Three known reflections calibrate a one-port reflectometer

A spiral inductor on silicon is connected as a one-port, with its far end grounded, and a reflectometer reads it at 5 GHz. The reading m is not the inductor's reflection coefficient Γ, because the instrument adds leakage, loss and re-reflection. The aim is to recover Γ from m.

Conventions. Phasors vary as exp(+jωt). The reference impedance Z₀ is real, and Γ = (Z − Z₀)/(Z + Z₀) for an impedance Z at the device plane. There, b travels towards the device and a returns from it, so a = Γb. The pair (x, y) denotes x + jy.

The result

With three error terms e₀₀, e₁₁ and t = e₁₀e₀₁,

m = e₀₀ + tΓ/(1 − e₁₁Γ).   (1)

Three distinct known standards fix the terms if t ≠ 0 and all readings are finite. Then

Γ = (m − e₀₀)/[t + e₁₁(m − e₀₀)].   (2)

Two derivations follow. Cover the lines after each "Predict" and try the step first.

ROUTE 1: AN ERROR TWO-PORT AND LINEAR EQUATIONS

Step 1. Place a linear two-port between an ideal reflectometer and the device. The wave a₀ enters it on the instrument side and b₀ leaves there. Its scattering equations are

b₀ = e₀₀a₀ + e₀₁a,
b = e₁₀a₀ + e₁₁a.

Predict: what does the second equation become when the device imposes a = Γb?

It becomes b(1 − e₁₁Γ) = e₁₀a₀. For 1 − e₁₁Γ ≠ 0, this gives a = Γe₁₀a₀/(1 − e₁₁Γ). Inserting a into the first equation and dividing by a₀ gives m = b₀/a₀ in the form (1). The transmissions e₁₀ and e₀₁ enter through their product t alone, so the product is all that the readings can determine.

Step 2. Equation (1) is not linear in its three terms.

Predict: which combination of them makes it linear?

Multiply (1) by 1 − e₁₁Γ and define D = e₀₀e₁₁ − t. Then

m = e₀₀ + Γm e₁₁ − ΓD.   (3)

For a standard, Γ and m are both known, so (3) is linear in e₀₀, e₁₁ and D.

Step 3. Write (3) for standards 1, 2 and 3, with qᵢ = Γᵢmᵢ. Subtracting the first equation from the other two removes e₀₀:

(q₂ − q₁)e₁₁ − (Γ₂ − Γ₁)D = m₂ − m₁,
(q₃ − q₁)e₁₁ − (Γ₃ − Γ₁)D = m₃ − m₁.

The determinant of this pair is

N = (Γ₂ − Γ₁)(q₃ − q₁) − (Γ₃ − Γ₁)(q₂ − q₁),

and the solution is

e₁₁ = [(Γ₂ − Γ₁)(m₃ − m₁) − (Γ₃ − Γ₁)(m₂ − m₁)]/N,
D = [(q₂ − q₁)(m₃ − m₁) − (q₃ − q₁)(m₂ − m₁)]/N,
e₀₀ = m₁ − q₁e₁₁ + Γ₁D,
t = e₀₀e₁₁ − D.

Predict: when does N vanish?

By (1), qᵢ = e₀₀Γᵢ + tΓᵢ²/(1 − e₁₁Γᵢ). The e₀₀ parts cancel in N. For i = 2 and 3, the remaining part of qᵢ − q₁ is t(Γᵢ − Γ₁)hᵢ, where

hᵢ = (Γᵢ + Γ₁ − e₁₁ΓᵢΓ₁)/[(1 − e₁₁Γᵢ)(1 − e₁₁Γ₁)].

Hence N = t(Γ₂ − Γ₁)(Γ₃ − Γ₁)(h₃ − h₂). With c = 1 − e₁₁Γ₁, the numerator of hᵢ is cΓᵢ + Γ₁. Over the common denominator c(1 − e₁₁Γ₂)(1 − e₁₁Γ₃), the numerator of h₃ − h₂ is (Γ₃ − Γ₂)(c + e₁₁Γ₁) = Γ₃ − Γ₂. Therefore

N = t(Γ₂ − Γ₁)(Γ₃ − Γ₁)(Γ₃ − Γ₂)/[(1 − e₁₁Γ₁)(1 − e₁₁Γ₂)(1 − e₁₁Γ₃)].

For finite readings and t ≠ 0, distinct standards therefore make N nonzero and the solution unique.

Step 4. For the device, (1) gives (m − e₀₀)(1 − e₁₁Γ) = tΓ. Collecting Γ yields (2). Its denominator equals t/(1 − e₁₁Γ), which is nonzero, so the division is allowed.

ROUTE 2: RECEIVER RATIOS AND DIFFERENCES

Step 1. Drop the ideal reflectometer. One source of amplitude s drives a linear network with a test receiver, a reference receiver and the device port. By superposition, b = us + va, and both receiver outputs are linear in s and a. If u ≠ 0, s can be replaced by (b − va)/u. The test output p and reference output r are then

p = αb + βa,   r = γb + δa.

Predict: what kind of function of Γ is m = p/r?

For b ≠ 0 it is a ratio of two linear functions, m = (α + βΓ)/(γ + δΓ). With γ ≠ 0, define

e₀₀ = α/γ,   e₁₁ = −δ/γ,   D = −β/γ,   t = e₀₀e₁₁ − D = (βγ − αδ)/γ².

Then

m = (e₀₀ − DΓ)/(1 − e₁₁Γ).   (4)

Writing −D = t − e₀₀e₁₁ turns the numerator into e₀₀(1 − e₁₁Γ) + tΓ, which is (1). Here t is defined by receiver coefficients.

Step 2. Subtract two readings of the form (4). The terms in ΓᵢΓⱼ cancel, leaving

mᵢ − mⱼ = t(Γᵢ − Γⱼ)/[(1 − e₁₁Γᵢ)(1 − e₁₁Γⱼ)].   (5)

Predict: which ratio of differences leaves e₁₁ as its sole unknown?

Dividing (5) for the pair 1, 2 by (5) for the pair 1, 3 removes t and the factor of standard 1:

ρ = (m₁ − m₂)(Γ₁ − Γ₃)/[(m₁ − m₃)(Γ₁ − Γ₂)] = (1 − e₁₁Γ₃)/(1 − e₁₁Γ₂).

Solving in turn for the three terms,

e₁₁ = (1 − ρ)/(Γ₃ − ρΓ₂),
t = (m₁ − m₂)(1 − e₁₁Γ₁)(1 − e₁₁Γ₂)/(Γ₁ − Γ₂),
e₀₀ = m₁ − tΓ₁/(1 − e₁₁Γ₁).

The first denominator equals (Γ₃ − Γ₂)/(1 − e₁₁Γ₂), so it is nonzero for distinct standards.

Step 3. Equation (4) says that the column (m, 1) is proportional to the matrix with rows (−D, e₀₀) and (−e₁₁, 1) acting on the column (Γ, 1). The determinant is e₀₀e₁₁ − D = t. Since t ≠ 0, the inverse exists and is proportional to the matrix with rows (1, −e₀₀) and (e₁₁, −D). Therefore

Γ = (m − e₀₀)/(e₁₁m − D),

and −D = t − e₀₀e₁₁ turns this into (2).

Step 4. Predict: can Γ be found without calculating any error term?

Yes. Form four differences from (5), two between the device and a standard and two between standards. All error factors cancel in

(m − m₁)(m₂ − m₃)/[(m − m₃)(m₂ − m₁)] = (Γ − Γ₁)(Γ₂ − Γ₃)/[(Γ − Γ₃)(Γ₂ − Γ₁)].

For Γ ≠ Γ₃, call the left side times (Γ₂ − Γ₁)/(Γ₂ − Γ₃) by the name W. Then W = (Γ − Γ₁)/(Γ − Γ₃), and

Γ = (Γ₁ − WΓ₃)/(1 − W).

THE INDUCTOR WORKED THROUGH

Take Z₀ = 50 Ω and a model spiral with assumed series values 2 nH and 4 Ω. In parallel with it lies an assumed oxide capacitance of 0.1 pF in series with an assumed substrate resistance of 300 Ω.

The model instrument has assumed terms e₀₀ = (0.05, 0.03), e₁₁ = (0.08, −0.05) and t = (0.7, −0.5). The standards are an ideal short, an open with an assumed capacitance of 0.005 pF, and a load of assumed resistance 52 Ω. Equation (1) generates these readings:

Short: Γ₁ = (−1, 0); m₁ = (-0.6181, 0.4620)
Open: Γ₂ = (0.9999, -0.0157); m₂ = (0.7685, -0.5649)
Load: Γ₃ = (0.0196, 0); m₃ = (0.0637, 0.0202)
Spiral: m = (0.6508, 0.5136)

Both routes recover the assumed error terms and give Γ = (0.2701, 0.7982) for the spiral. From Z = Z₀(1 + Γ)/(1 − Γ), define the effective inductance L = Im Z/ω and the quality factor Q = Im Z/Re Z. They are L = 2.17 nH and Q = 5.51.

Predict: what happens if m is used in place of Γ?

The same formulas then give 4.24 nH and Q = 3.29. In this model, omitting the correction raises the extracted inductance and lowers the extracted quality factor.

How does the inductance error from omitting the correction depend on the inductance itself? The plot replaces the spiral by ideal, lossless inductors and compares the values extracted from Γ and from m, with the frequency fixed at 5 GHz and Z₀ and the three error terms as above. The uncorrected value lies above the true one throughout the plotted range, and the gap widens as the inductance grows.

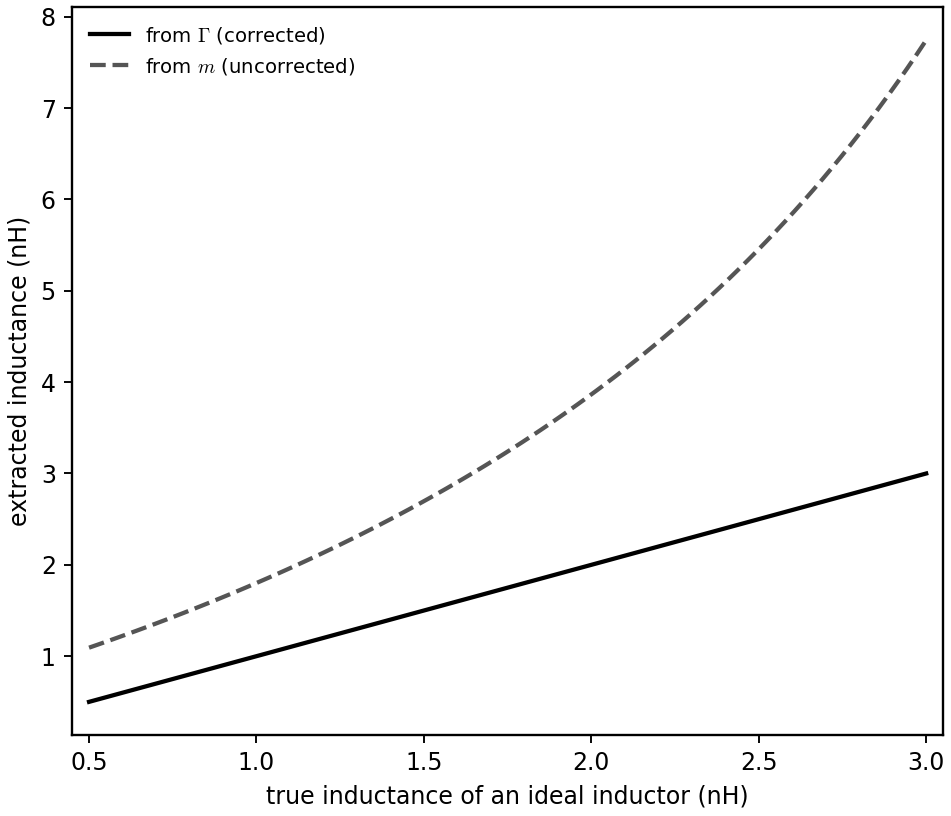

WHAT EACH ROUTE ASSUMES

Both routes assume linear, noise-free operation at one frequency, with one wave in each direction at the device plane. The error terms stay the same for all four connections. The standards are known, distinct and referred to the same plane as the device. Finally, t ≠ 0, and 1 − e₁₁Γ ≠ 0 for every connection.

Route 1 also assumes that the instrument splits into an error two-port and an ideal reflectometer that reads b₀/a₀, with a₀ ≠ 0.

Route 2 needs no such split, and each receiver may respond to both waves. It assumes one independent source, linear receivers, u ≠ 0, γ ≠ 0 and a nonzero outgoing wave b. Route 1 is the special case p = b₀ and r = a₀: its scattering equations give γ = 1/e₁₀ and δ = −e₁₁/e₁₀, together with α = e₀₀/e₁₀ and β = e₀₁ − e₀₀e₁₁/e₁₀. Inserting these coefficients into t = (βγ − αδ)/γ² returns t = e₁₀e₀₁.